Orbital symmetry in electrocyclic closure and in the approach of two ethylenes

Problem

(a) A planar polyene with an even number N ≥ 4 of carbon atoms and N π electrons closes to a ring through a σ bond between its ends. For which N is conrotation allowed, and for which disrotation?

(b) Apply the same method to two ethylenes approaching face to face in D₂h, and find the barrier of the model below in the two-configuration approximation.

Premises

The atomic orbitals are orthonormal and have site energy α. The mirror M is x → −x. An orbital has mirror parity m and C₂ parity k; +1 is called S and −1 is called A. Orbitals of equal symmetry are joined in order of energy. A path is allowed if the occupied orbitals of the reactant go into those of the product.

Chain. The atoms r = 1, …, N lie in the plane z = 0, with atom 1 at negative x, and their orbitals p_r point along +z. C₂ is the half turn about the y axis. Both M and C₂ exchange atoms r and N+1−r. With neighbour coupling β < 0, the Hückel equations αc_r + β(c_(r−1) + c_(r+1)) = εc_r, with c_0 = c_(N+1) = 0, give

c_r = √(2/(N+1)) sin(jrπ/(N+1)),  ε_j = α + 2β cos(jπ/(N+1)),  j = 1, …, N.

Since sin(jπ − u) = (−1)^(j+1) sin u,

c_(N+1−r) = (−1)^(j+1) c_r.   (1)

The terminal sign product is therefore (−1)^(j+1). The orbitals j ≤ N/2 are occupied. The product has an inner chain of N−2 atoms, occupied for j ≤ N/2 − 1, an occupied σ orbital and an empty σ*. Either operation exchanges the two inward-pointing lobes of the new bond, so σ is S and σ* is A.

Tilt the terminal orbitals from +z towards +x by angles θ_1 and θ_N. M survives when θ_N = −θ_1 (disrotation, group Cs), and C₂ survives when θ_N = θ_1 (conrotation, group C₂).

Ethylene pair. The molecules lie in the planes z = ±d/2, with their C=C bonds along x. Atoms 1 and 2 form the lower molecule; atom 4 is above 1 and atom 3 above 2. The p orbitals χ₁, …, χ₄ point towards the other molecule. Here C₂ is the half turn about the x axis, which passes through the midpoints of both new bonds. M exchanges χ₁ ↔ χ₂ and χ₃ ↔ χ₄, while C₂ exchanges χ₁ ↔ χ₄ and χ₂ ↔ χ₃. With coupling β within a molecule and t across a new bond, the one-electron Hamiltonian and its levels are

h = α + βM + tC₂,  ε = α + mβ + kt.   (2)

The assumed path is β = −B(1−s), t = −Bs, with s running from 0 to 1 and an assumed B = 2.5 eV. Two electrons on one atom repel with an assumed energy U = 4 eV. All energies below belong to this model. Each orbital has weight 1/4 on each atom, so a closed shell of four electrons has repulsion energy 4U(1/2)² = U. The two-configuration approximation restricts the state of the pair to combinations of the ground configurations of reactant and product.

The attempt (wrong)

W1. M sends p_r to p_(N+1−r), so by (1) m = (−1)^(j+1).

W2. C₂ exchanges atoms in pairs just as M does, so every π orbital has k = m.

W3. The orbitals j ≤ N/2 − 1 match those of the inner chain. The orbital j = N/2 must then be S to match σ. Under either operation this requires N/2 to be odd.

W4. In the ethylene pair both π combinations have m = +1, hence k = +1, and both π* combinations have k = −1. Under C₂ both σ combinations are S and both σ* combinations are A. Occupied orbitals thus go into occupied orbitals.

W5. By (2) the energy of the pair is 4(α + β + t) + U = 4α − 4B + U at every s.

Wrong answer: both rotations are allowed for N = 4n+2 and neither for N = 4n (n = 1, 2, …), and the ethylenes combine without a barrier.

The symptom

The parities must obey the group multiplication table. For the planar chain, the product MC₂ is the reflection z → −z. It leaves each atom in place and reverses each p_r, so every π orbital has mk = −1. The attempt gives mk = +1, which describes orbitals without a node in the molecular plane.

For the ethylene pair, MC₂ is the inversion. It moves every atom, so its trace over the four orbitals is 0. The attempt makes all four orbitals even under inversion and gives a trace of 4.

The faulty line

W2 is at fault: it follows the atoms and ignores what the rotation does to the orbitals. In the chain the half turn reverses the lobes,

C₂ p_r = −p_(N+1−r),  so  k = −m = (−1)^j.   (3)

In the pair it carries the π orbital of one molecule into that of the other. Their sum has k = +1 and their difference k = −1, although both have m = +1.

The mended derivation

(a) Equations (1) and (3) also hold for the inner chain, so the orbitals j ≤ N/2 − 1 still match, and the orbital j = N/2 must be S.

Conrotation requires k = (−1)^(N/2) = +1, that is N = 4n.

Disrotation requires m = (−1)^(N/2+1) = +1, that is N = 4n+2.

For N = 4 the two occupied orbitals are A, S under C₂, and the product's σ, π are S, A: the sets agree. Under M the sets are S, A and S, S: they differ.

The terminal lobes confirm the rule. Their inward amplitudes are c_1 sin θ_1 and −c_N sin θ_N. These have equal signs, and so bond, for conrotation when c_1c_N < 0 and for disrotation when c_1c_N > 0. Putting j = N/2 in (1) gives the same two conditions.

On the forbidden path the reactant has one more occupied A orbital than the product. That orbital carries its two electrons into an empty product level, so the ground configuration correlates with a doubly excited one. Both ground configurations are closed shells, hence totally symmetric, and symmetry permits electron repulsion to couple them. Part (b) gives the barrier left by such an avoided crossing.

(b) The orbitals are (χ₁ + mχ₂ + mkχ₃ + kχ₄)/2, with m and k independent. In the labels used here b_1u transforms as z, b_3u as x and b_2g as xz.

| m | k | Label | Energy | At s = 0 | At s = 1 |
|---|---|---|---|---|---|
| S | S | a_g | α + β + t | π | σ |
| S | A | b_1u | α + β − t | π | σ* |
| A | S | b_3u | α − β + t | π* | σ |
| A | A | b_2g | α − β − t | π* | σ* |

The b_1u and b_3u levels cross at s = 1/2. The reactant configuration R = (a_g)²(b_1u)² ends doubly excited, and the product configuration P = (a_g)²(b_3u)² starts doubly excited. The approach is forbidden.

Measured from the constant 4α − 4B + U of W5, their energies are

E_R = 4Bs,  E_P = 4B(1−s).

Restrict the state to these two configurations. Their coupling K is U times the sum over atoms of the product of the b_1u and b_3u weights:

K = 4U(1/4)(1/4) = U/4.

The roots of (E_R − E)(E_P − E) = K² are

E± = 2B ± √(4B²(1−2s)² + K²).

The lower root has its maximum at s = 1/2, where the gap between the roots is twice the coupling K. Its rise from s = 0 is the two-configuration barrier

ΔE = √(4B² + K²) − K,   (4)

which is positive for every B > 0.

The energy of the pair, measured from 4α − 4B + U, is plotted against s for B = 2.5 eV and U = 4 eV. The configuration energies E_R and E_P cross at s = 1/2, while the roots E± follow them closely near the ends of the path and avoid each other at the crossing. The lower root climbs by ΔE = 4.10 eV before it falls to the product, whereas the attempt stays at zero throughout.

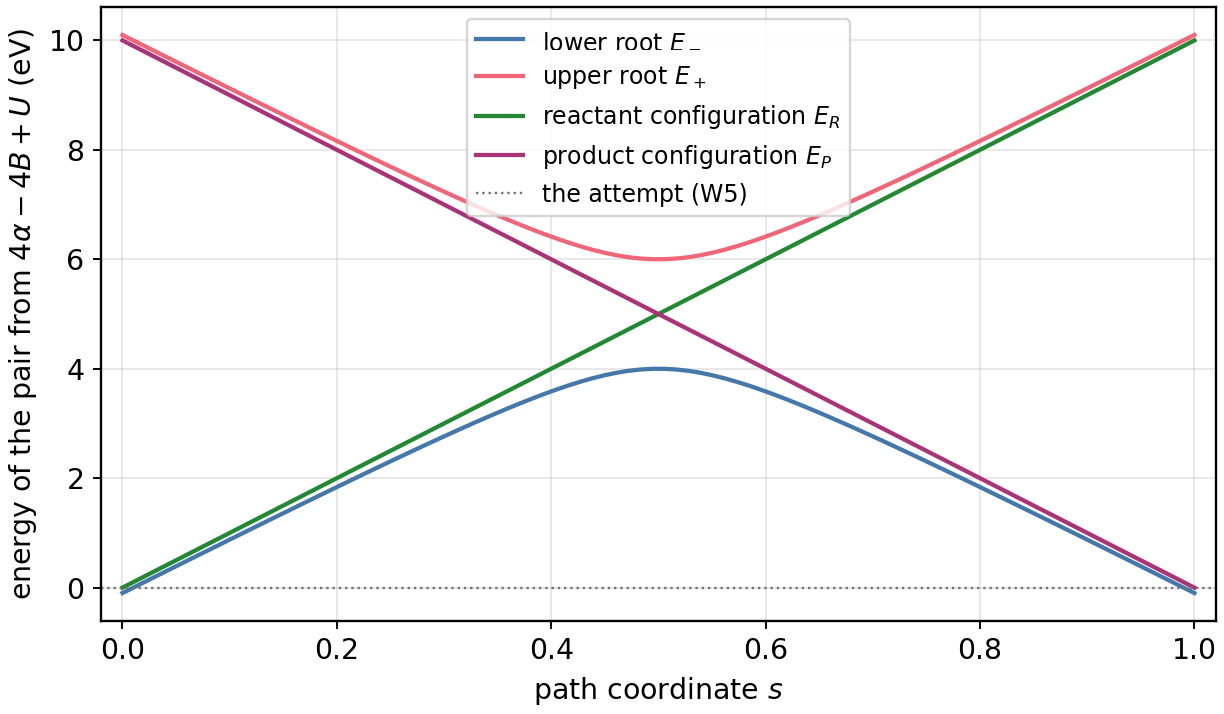

The size of the error

In (a) the slip reverses the verdict on conrotation for every even N and leaves the verdict on disrotation unchanged.

In (b) it puts the occupied b_1u orbital too low by 2|t| = 2Bs, which is 2.5 eV at the crossing. It therefore misses the whole rise of configuration R: 5 eV at s = 1/2 and 10 eV at s = 1.

With K = 1 eV, the avoided crossing has a gap of 2 eV, and (4) gives a barrier of 4.10 eV. The attempt gives zero, so its error is the entire barrier of the two-configuration approximation, 4.10 eV.